# Heavier, hotter, same frequencies

A model particle moves classically in the purely quartic potential $V=\lambda x^4$, at 300 K and at 4800 K. The solid curves in (a) and (b) give the exact thermal distributions of its position and of its orbit frequency $\omega$. The dashed curves and diamonds belong to a harmonic approximation and are not needed here.

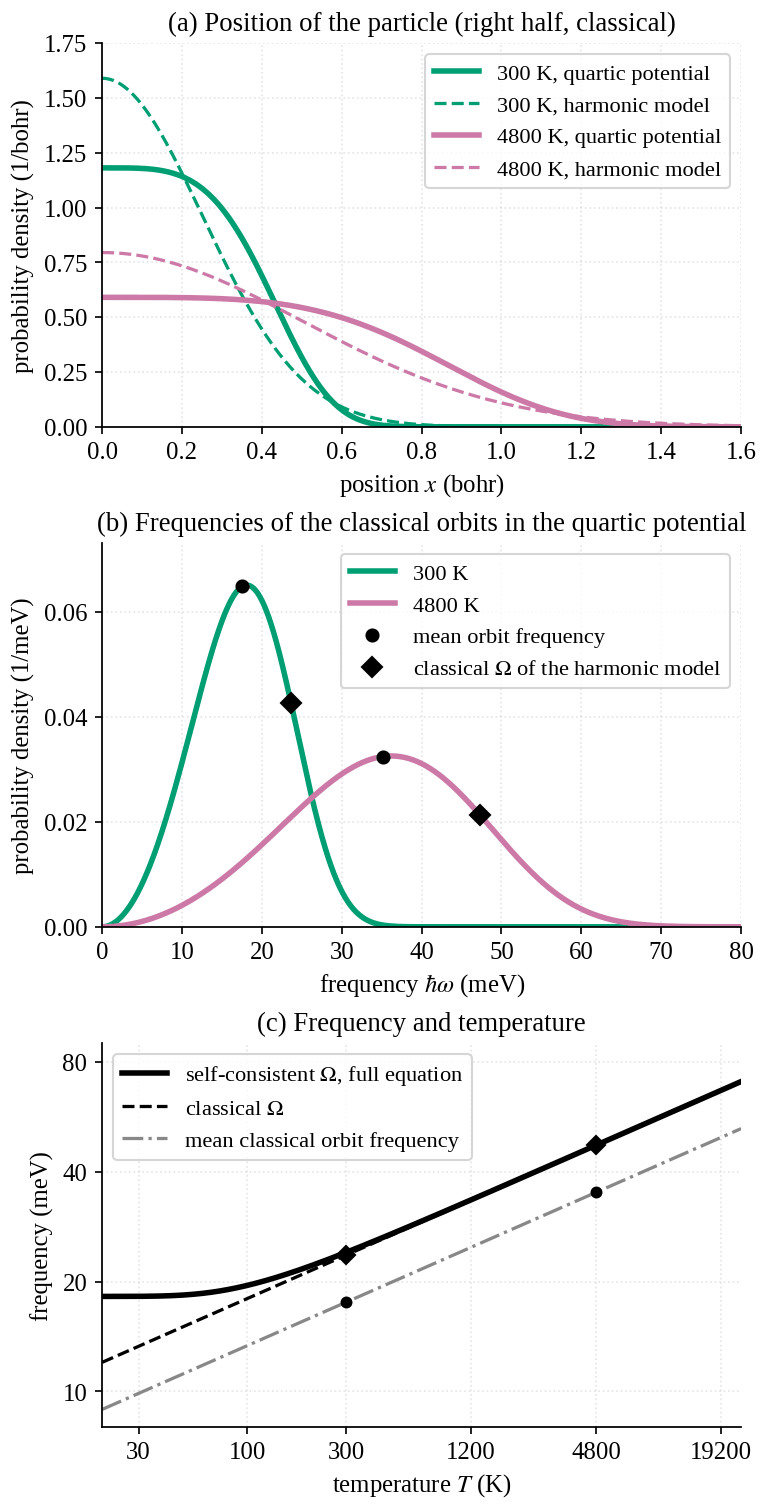

Now put a particle **four times as heavy** in the same potential. At what temperature does its frequency distribution fall exactly on the teal curve in (b), and which curve in (a) then describes its position?

- **A.** 300 K; the solid teal curve
- **B.** 1200 K; a curve between the two solid ones
- **C.** 4800 K; the solid teal curve
- **D.** 4800 K; the solid pink curve

## Answer: D

At fixed temperature, four times the mass means half the thermal speed on orbits of unchanged size, so every frequency is halved. Heating must make up for this. Compare the positions of the two maxima in (b): the step from teal to pink supplies just the factor required. Both changes follow from

$$\omega\propto\left(\frac{\lambda kT}{m^2}\right)^{1/4},$$

where $m$ is the mass and $k$ Boltzmann's constant. They only rescale the frequency axis, so the whole distribution matches, not just its peak. The position density, proportional to $e^{-\lambda x^4/kT}$, contains no mass: at 4800 K it is the pink curve for either particle.

## Why the others fail

- **A** has the right position curve for 300 K, but the frequency maximum would lie near 9 meV.
- **B** restores the thermal speed, since $T/m$ is unchanged, but the orbits are now $\sqrt2$ times wider and take longer. Check it in (c): halve the grey line's value at 1200 K and you get about 12 meV, short of the black dot on the teal curve.
- **C** has the right temperature but keeps the heavy particle in the narrow 300 K region. Its frequencies match those of the light, cold particle because it travels farther and proportionally faster.